# Why does every rigid rotor give Debye's $\mu^2/3kT$, and what is the first quantum correction?

## Question

The classical average over orientations gives a molecule with permanent dipole $\mu$ the orientational polarizability $\mu^2/3kT$. In quantum mechanics the response of a single state depends on the kind of rotor: a symmetric top has Stark shifts of first order in the field, whereas those of a linear rotor begin in second order. Van Vleck's theorem says that both give the classical value when the rotational spacings are small against $kT$. But a spacing such as $2B(J+1)$ grows without bound with $J$, so the spacings cannot all be small.

What is the proper condition, and what is the leading correction for a top with three different moments of inertia and a dipole in any direction? How large is it for a rigid model of the process gas CH₃F, with an assumed rotational constant of 0.85 cm⁻¹, at 200 K?

## Answer

The condition concerns the spacings averaged over the thermally weighted dipole transitions, and a sum rule for that average gives the correction. The seven problems below derive both from these premises.

- The gas consists of independent rigid molecules. Their rotational states $|n\rangle$ have energies $E_n$, equal nuclear-spin weights and populations $p_n=e^{-\beta E_n}/Q$, with $\beta=1/kT$ and $Q=\sum_n e^{-\beta E_n}$. Angle brackets around an operator denote its thermal mean at zero field.
- The Hamiltonian is $H=\sum_a B_aJ_a^2$, summed over the three principal axes. Angular momenta are in units of $\hbar$, and the constants $B_a=\hbar^2/2I_a$ are energies, $I_a$ being the moments of inertia. In a sum over $a$ alone, $b$ and $c$ denote the other two axes.
- The dipole has fixed components $\mu_a$ along these axes, with $\mu^2=\sum_a\mu_a^2$. The field induces no further dipole.
- A static field $\mathcal E$ adds $-\mathcal Eu$ to $H$. Here $u=\sum_a\mu_a\gamma_a$ is the dipole component along the field, and $\gamma_a$ is the cosine of the angle between the field and axis $a$.
- The orientational polarizability $\alpha_{\rm or}$ is the derivative of the mean of $u$ with respect to $\mathcal E$ at $\mathcal E=0$, in SI units.

The direction cosines commute with each other, and the body-fixed components of the angular momentum obey

$$[J_a,J_b]=-i\sum_c\epsilon_{abc}J_c,\qquad [J_a,\gamma_b]=-i\sum_c\epsilon_{abc}\gamma_c. \tag{1}$$

### Problem 1. The response as a sum over transitions

Let $u_{mn}=\langle m|u|n\rangle$ and $x=\beta(E_m-E_n)=\hbar\omega_{mn}/kT$. Show that

$$\alpha_{\rm or}=\beta\sum_{n,m}p_n|u_{mn}|^2f(x),\qquad f(x)=\frac{\tanh(x/2)}{x/2},\qquad f(0)=1. \tag{2}$$

**Solution.** To first order in the field, Duhamel's formula gives

$$e^{-\beta(H-\mathcal Eu)}=e^{-\beta H}+\mathcal E\int_0^\beta d\tau\,e^{-(\beta-\tau)H}\,u\,e^{-\tau H}.$$

The trace of the second term is $\beta\mathcal EQ\langle u\rangle$. It vanishes because the field-free gas is isotropic, so the partition function is unchanged in this order. Multiply by $u$, take the trace in the eigenbasis of $H$ and divide by $Q$:

$$\alpha_{\rm or}=\sum_{n,m}p_n|u_{mn}|^2\int_0^\beta d\tau\,e^{-\tau(E_m-E_n)}=\beta\sum_{n,m}|u_{mn}|^2\,\frac{p_n-p_m}{x}. \tag{3}$$

The last step uses $p_m=p_ne^{-x}$. For $E_m=E_n$ the integral equals $\beta$, and the fraction stands for $p_n$. These terms carry the first-order Stark effect, and the terms with $x\ne0$ carry the second-order effect.

The same ratio of populations gives

$$p_n-p_m=(p_n+p_m)\tanh(x/2), \tag{4}$$

so the fraction in (3) equals $\tfrac12(p_n+p_m)f(x)$. Both $|u_{mn}|^2$ and the even function $f$ are unchanged when $n$ and $m$ are exchanged. The terms with $p_m$ therefore add up to the same value as those with $p_n$, which proves (2).

### Problem 2. Spectroscopic stability and Van Vleck's theorem

Show that $\alpha_{\rm or}$ tends to $\mu^2/3kT$ for any top when a suitable mean of $x^2$ tends to zero.

**Solution.** Completeness of the states gives

$$\sum_m|u_{mn}|^2=\langle n|u^2|n\rangle.$$

The total strength out of a state is thus independent of the basis chosen for the final states and of their energies. This is the principle of spectroscopic stability.

The thermal state is invariant under rotations of the laboratory frame, so $\langle\gamma_a\gamma_b\rangle$ has the same value for three perpendicular field directions. The sum of $\gamma_a\gamma_b$ over those directions is the scalar product of the unit vectors along axes $a$ and $b$. Hence

$$\langle\gamma_a\gamma_b\rangle=\tfrac13\delta_{ab},\qquad \langle u^2\rangle=\tfrac13\mu^2. \tag{5}$$

It follows that the non-negative numbers $w_{nm}=3p_n|u_{mn}|^2/\mu^2$ add up to one. They form a probability distribution over the transitions. Denote a mean over this distribution by a bar, and let $R$ be the ratio of the polarizability to its classical value. Equation (2) becomes

$$R\equiv\frac{\alpha_{\rm or}}{\mu^2/3kT}=\overline{f(x)}.$$

For $t\ge0$, integrating $(\tanh t)'=1-\tanh^2t\le1$ gives $\tanh t\le t$. Inserting this bound into the derivative and integrating again gives $\tanh t\ge t-t^3/3$. With $t=|x|/2$ these inequalities read $1-x^2/12\le f(x)\le1$, so

$$1-\frac{\overline{x^2}}{12}\le R\le1. \tag{6}$$

This is **Van Vleck's theorem**: $\alpha_{\rm or}\to\mu^2/3kT$ as $\overline{x^2}\to0$. Spacings larger than $kT$ are allowed, provided their weights $w_{nm}$ are small enough to keep $\overline{x^2}$ small. The division of the strength between degenerate and non-degenerate pairs drops out of the limit, because $f$ is continuous at $x=0$. Equation (6) also shows that the quantum polarizability cannot exceed the classical one.

### Problem 3. A sum rule for the general top

Show that at every temperature

$$\overline{x}=s,\qquad s\equiv\frac{1}{\mu^2kT}\sum_a\mu_a^2\,(B_b+B_c). \tag{7}$$

**Solution.** Expand the double commutator as $[u,[H,u]]=2uHu-u^2H-Hu^2$ and take its diagonal element:

$$\sum_m(E_m-E_n)|u_{mn}|^2=\tfrac12\langle n|[u,[H,u]]|n\rangle.$$

By (1), $[J_a,u]=-iD_a$, where $D_a=(\boldsymbol\mu\times\boldsymbol\gamma)_a$ is a function of the direction cosines and commutes with $u$. Therefore

$$[J_a^2,u]=-i(J_aD_a+D_aJ_a),\qquad [u,[J_a^2,u]]=2D_a^2.$$

Multiplying by $B_a$ and summing over the axes gives

$$\tfrac12[u,[H,u]]=\sum_aB_aD_a^2.$$

The angular momenta have dropped out, so the thermal mean follows from (5). Since $D_a^2=(\mu_b\gamma_c-\mu_c\gamma_b)^2$, we have $\langle D_a^2\rangle=(\mu_b^2+\mu_c^2)/3$, and

$$\overline{x}=\frac{3\beta}{\mu^2}\sum_aB_a\langle D_a^2\rangle=\frac{\beta}{\mu^2}\sum_aB_a(\mu_b^2+\mu_c^2).$$

Collecting the coefficient of each $\mu_a^2$ gives (7). The constant $B_a$ is absent from that coefficient because a rotation about axis $a$ leaves the dipole component along $a$ unchanged.

The ground state gives a check. Its wave function is constant, and $u$ turns it into a combination of the three functions $\gamma_a$. By (1), $J_b^2$ acting on the function $\gamma_a$ gives $\gamma_a$ for $b\ne a$, while $J_a^2$ gives zero. Hence $H\gamma_a=(B_b+B_c)\gamma_a$. The three transitions out of the ground state have energies $B_b+B_c$ and weights $\mu_a^2/\mu^2$, in agreement with (7).

### Problem 4. Bounds from the sum rule

Prove that at every temperature

$$1-\frac s6\;\le\;R\;\le\;1-\frac s6+\frac{\overline{x^3}}{360}. \tag{8}$$

**Solution.** The sum rule fixes the mean of an odd function of $x$, whereas $f$ is even. Equation (4) connects the two kinds. Let $g$ be odd. Exchanging $n$ and $m$ reverses the sign of $x$, so

$$\overline{g}=\frac{3}{\mu^2}\sum_{n,m}|u_{mn}|^2\,\frac{p_n-p_m}{2}\,g(x)=\overline{g(x)\tanh(x/2)}. \tag{9}$$

The second step uses (4) and the fact that $g(x)\tanh(x/2)$ is even. In particular, $\overline{x\tanh(x/2)}=s$.

For small $x$ we have $f=1-x^2/12+\dots$ and $x\tanh(x/2)=x^2/2+\dots$. The quadratic term of $f$ is therefore absorbed by writing

$$f(x)=1-\frac x6\tanh\frac x2+r(x),\qquad R=1-\frac s6+\overline{r}.$$

The remainder defined in this way is

$$r(x)=\tanh\frac x2\left[\frac2x+\frac x6-\coth\frac x2\right].$$

Insert the partial-fraction series of the hyperbolic cotangent, and write $x/6$ with the help of $\sum_{l\ge1}l^{-2}=\pi^2/6$:

$$\coth\frac x2=\frac2x+\sum_{l=1}^\infty\frac{4x}{x^2+4\pi^2l^2},\qquad \frac x6=\sum_{l=1}^\infty\frac{4x}{4\pi^2l^2}.$$

Subtracting term by term gives

$$r(x)=x^3\tanh\frac x2\,\sum_{l=1}^\infty\frac{1}{\pi^2l^2\,(x^2+4\pi^2l^2)}. \tag{10}$$

The factor in front of the sum is non-negative. The sum is positive and largest at $x=0$, where $\sum_{l\ge1}l^{-4}=\pi^4/90$ gives it the value $1/360$. Thus

$$0\le r(x)\le\frac{x^3\tanh(x/2)}{360}\le\frac{x^4}{720}. \tag{11}$$

Average this and apply (9) with $g=x^3$ to obtain (8).

Together, (6) and (8) give $1-s/6\le R\le1$. The condition $s\ll1$, which involves the rotational constants and the direction of the dipole, is therefore sufficient for Van Vleck's theorem.

### Problem 5. The leading quantum correction

Let $B_0$ be the smallest of the three constants, and keep their ratios fixed. Show that $\overline r$ is of second order in $\beta B_0$ as $\beta B_0\to0$, and write down $\alpha_{\rm or}$ through first order.

**Solution.** By (11) it suffices to estimate $\overline{x^4}$. The Hermitian operator $W=[H,[H,u]]$ has the matrix elements $(E_m-E_n)^2u_{mn}$, so

$$\overline{x^4}=\frac{3\beta^4}{\mu^2}\langle W^2\rangle.$$

According to (1), each commutator with $H$ raises the degree in the $J_a$ by at most one. Hence $W$ is $\mu B_0^2$ times a polynomial of second degree in the $J_a$, whose coefficients are bounded functions of the direction cosines. With a constant $C$ that depends on the fixed ratios,

$$\langle W^2\rangle\le C\mu^2B_0^4\,\langle(1+\mathbf J^2)^2\rangle.$$

The operator $\mathbf J^2$ commutes with $H$ and satisfies $\mathbf J^2\le H/B_0$. As $\beta B_0\to0$, $\langle H^2\rangle$ approaches the classical value for three quadratic degrees of freedom, $\tfrac{15}{4}(kT)^2$. The mean on the right is therefore of order $(\beta B_0)^{-2}$, and $\overline{x^4}$ is of order $(\beta B_0)^2$. Inserting (7) into $R=1-s/6+\overline r$ gives

$$\boxed{\;\alpha_{\rm or}\simeq\frac{1}{3kT}\sum_a\mu_a^2\left[1-\frac{B_b+B_c}{6kT}\right]\;} \tag{12}$$

with a relative remainder of order $(\beta B_0)^2$. By (8), the right side of (12) is also a lower bound on $\alpha_{\rm or}$ at every temperature.

The inequalities for $\tanh t$ in Problem 2 give $x^2/2-x^4/24\le x\tanh(x/2)\le x^2/2$. Their mean shows that $\overline{x^2}=2s$ up to second order. The root-mean-square transition energy is thus of order $\sqrt{B_0kT}$, which is why the term $-x^2/12$ of $f$ yields a correction linear in the rotational constants.

### Problem 6. The symmetric top, state by state

Take a top with constant $A$ about its symmetry axis, constant $B$ about the other two axes, and its dipole along the symmetry axis. Put $y=\beta B$. Write $R$ as a sum over states, expand it through $y^2$ at fixed $B/A$, and compare with the linear rotor.

**Solution.** The levels are $E_{JK}=BJ(J+1)+(A-B)K^2$ with $K=-J,\dots,J$, and each pair $J,K$ has $2J+1$ orientations $M$. The dipole conserves $K$ and changes $J$ by $+1$, $0$ or $-1$, with

$$x_+=2y(J+1),\qquad x_0=0,\qquad x_-=-2yJ.$$

Summing $3|u_{mn}|^2/\mu^2$ over the final $M$ and averaging over the initial $M$ gives the Hönl–London factors

$$S_+=\frac{(J+1)^2-K^2}{(J+1)(2J+1)},\qquad S_0=\frac{K^2}{J(J+1)},\qquad S_-=\frac{J^2-K^2}{J(2J+1)}.$$

For $J=0$, $S_+=1$ and the other two are absent. The factors add up to one, as spectroscopic stability requires. They also give $S_+x_++S_-x_-=2y$, which agrees with (7) for $B_b=B_c=B$.

In the terms of (3) with $x\ne0$, exchanging the labels replaces $(p_n-p_m)/x$ by $2p_n/x$. A state therefore contributes $S_0+2S_+/x_++2S_-/x_-$ to $R$, multiplied by its population. For $J=0$ this expression is $1/y$. For $J\ge1$,

$$\frac{2S_+}{x_+}+\frac{2S_-}{x_-}=\frac{1}{y(2J+1)}\left[\frac{K^2}{J^2}-\frac{K^2}{(J+1)^2}\right]=\frac{K^2}{yJ^2(J+1)^2}.$$

With the level populations $P_{JK}=(2J+1)e^{-\beta E_{JK}}/Q$, the result is

$$R=\underbrace{\frac1{yQ}}_{R_0}+\underbrace{\sum_{J\ge1,K}\frac{P_{JK}K^2}{J(J+1)}}_{R_1}+\underbrace{\sum_{J\ge1,K}\frac{P_{JK}K^2}{yJ^2(J+1)^2}}_{R_2}. \tag{13}$$

Here $R_0$ comes from the ground state, $R_1$ from the first-order Stark effect, and $R_2$ from the second-order Stark effect of the excited states.

For the expansion we need the third moment, which the same factors give as

$$\overline{x^3}=\langle S_+x_+^3+S_-x_-^3\rangle=8y^3\,\langle 2J(J+1)+1-K^2\rangle. \tag{14}$$

To leading order, equipartition gives $\langle J(J+1)-K^2\rangle=1/y$ and $\langle K^2\rangle=\tfrac12kT/A$. Hence $\overline{x^3}\simeq16y^2(1+\tfrac14B/A)$. By (10), $r(x)$ differs from $x^3\tanh(x/2)/360$ by at most a constant times $x^6$. Since $|x|\le2y(J+1)$, the mean of $x^6$ is of order $y^3$. Thus

$$R=1-\frac y3+\frac{2}{45}\left(1+\frac14\frac{B}{A}\right)y^2+O(y^3). \tag{15}$$

The linear rotor is obtained by keeping the states with $K=0$ and dropping the rest. Then $R_1$ and $R_2$ vanish, and the ground state supplies the whole response. The Euler–Maclaurin formula gives $Q=1/y+1/3+y/15+\dots$ for this rotor, so

$$R_{\rm lin}=\frac1{yQ}=1-\frac y3+\frac{2}{45}y^2+O(y^3). \tag{16}$$

The two rotors distribute their response differently over the states, yet they agree through first order in $y$. Their leading difference is $\tfrac{1}{90}y^2B/A$.

The sum over states (13) is compared below with its first- and second-order expansions and with the linear rotor, as a function of $y$ for the assumed constants $A/hc$ = 5 cm⁻¹ and $B/hc$ = 0.85 cm⁻¹ of the CH₃F model in Problem 7. The curves of the two rotors nearly coincide and fall further below the classical value as $y$ grows. The first-order line (12) stays beneath them, as the lower bound in (8) requires, while the second-order form (15) follows them closely up to about $y=1$.

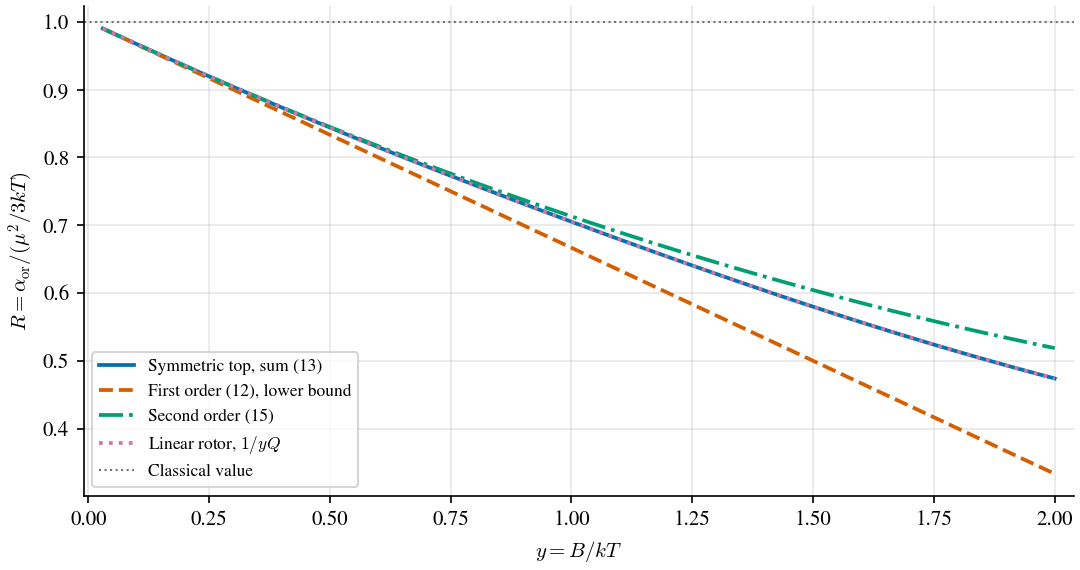

### Problem 7. A model of CH₃F

Model CH₃F as a rigid symmetric top with its dipole along the symmetry axis. Take the assumed parameters $B/hc$ = 0.85 cm⁻¹, $A/hc$ = 5 cm⁻¹ and $\mu$ = 2 D. Find the quantum correction at $T$ = 200 K, check it against the sum over states, and give the polarizability volume $\alpha_{\rm or}/4\pi\varepsilon_0$. All results are those of this model.

**Solution.** The thermal energy is $kT/hc$ = 139.0 cm⁻¹, so $y$ = 0.006115 and $s=2y$ = 0.01223. The spacing $2B(J+1)$ reaches $kT$ near $J+1=1/2y$ = 82. The root-mean-square value of $x$, however, is $\sqrt{2s}$ = 0.156 to leading order, so the condition of Problem 2 is met.

The dipole lies along the axis whose two partners both have the constant $B$. Equation (12) becomes

$$\alpha_{\rm or}\simeq\frac{\mu^2}{3kT}\left(1-\frac{B}{3kT}\right).$$

The polarizability lies below the classical value by 0.204 %. This fraction depends on neither $A$ nor $\mu$. If the dipole of the same top were perpendicular to the symmetry axis, (12) would give the reduction $(A+B)/6kT$ = 0.701 %.

Numerical summation gives $Q$ = 1531, and the three parts of (13) are $R_0$ = 0.1068, $R_1$ = 0.1404 and $R_2$ = 0.7508. Their total compares with the expansions and bounds as follows.

| Expression | $R$ |
|---|---|
| First order (12), which is the lower bound in (8) | 0.997961733 |
| Second order (15) | 0.997963465 |
| Sum over states (13) | 0.997963464 |
| Upper bound in (8), with (14) summed over states | 0.997963467 |
| Linear rotor with the same $B$, from $1/yQ$ | 0.997963393 |

The sum over states lies between the two bounds. It exceeds the first-order value by 1.73 × 10⁻⁶, and the $y^2$ term of (15) is 1.73 × 10⁻⁶. It exceeds the linear-rotor value by 7.1 × 10⁻⁸, and $\tfrac{1}{90}y^2B/A$ is 7.1 × 10⁻⁸.

Because the dipole conserves $K$, nuclear-spin weights that depend on $K$ can be inserted directly into (13) and $Q$. Three equivalent nuclei of spin 1/2 give the states with $K$ divisible by 3 twice the weight of the others. With these weights $R$ changes by less than $10^{-9}$.

The classical polarizability volume of the model is $\mu^2/(12\pi\varepsilon_0kT)$ = 48.29 Å³. The leading quantum correction removes 0.098 Å³ and leaves $\alpha_{\rm or}/4\pi\varepsilon_0$ = **48.19 Å³** at 200 K.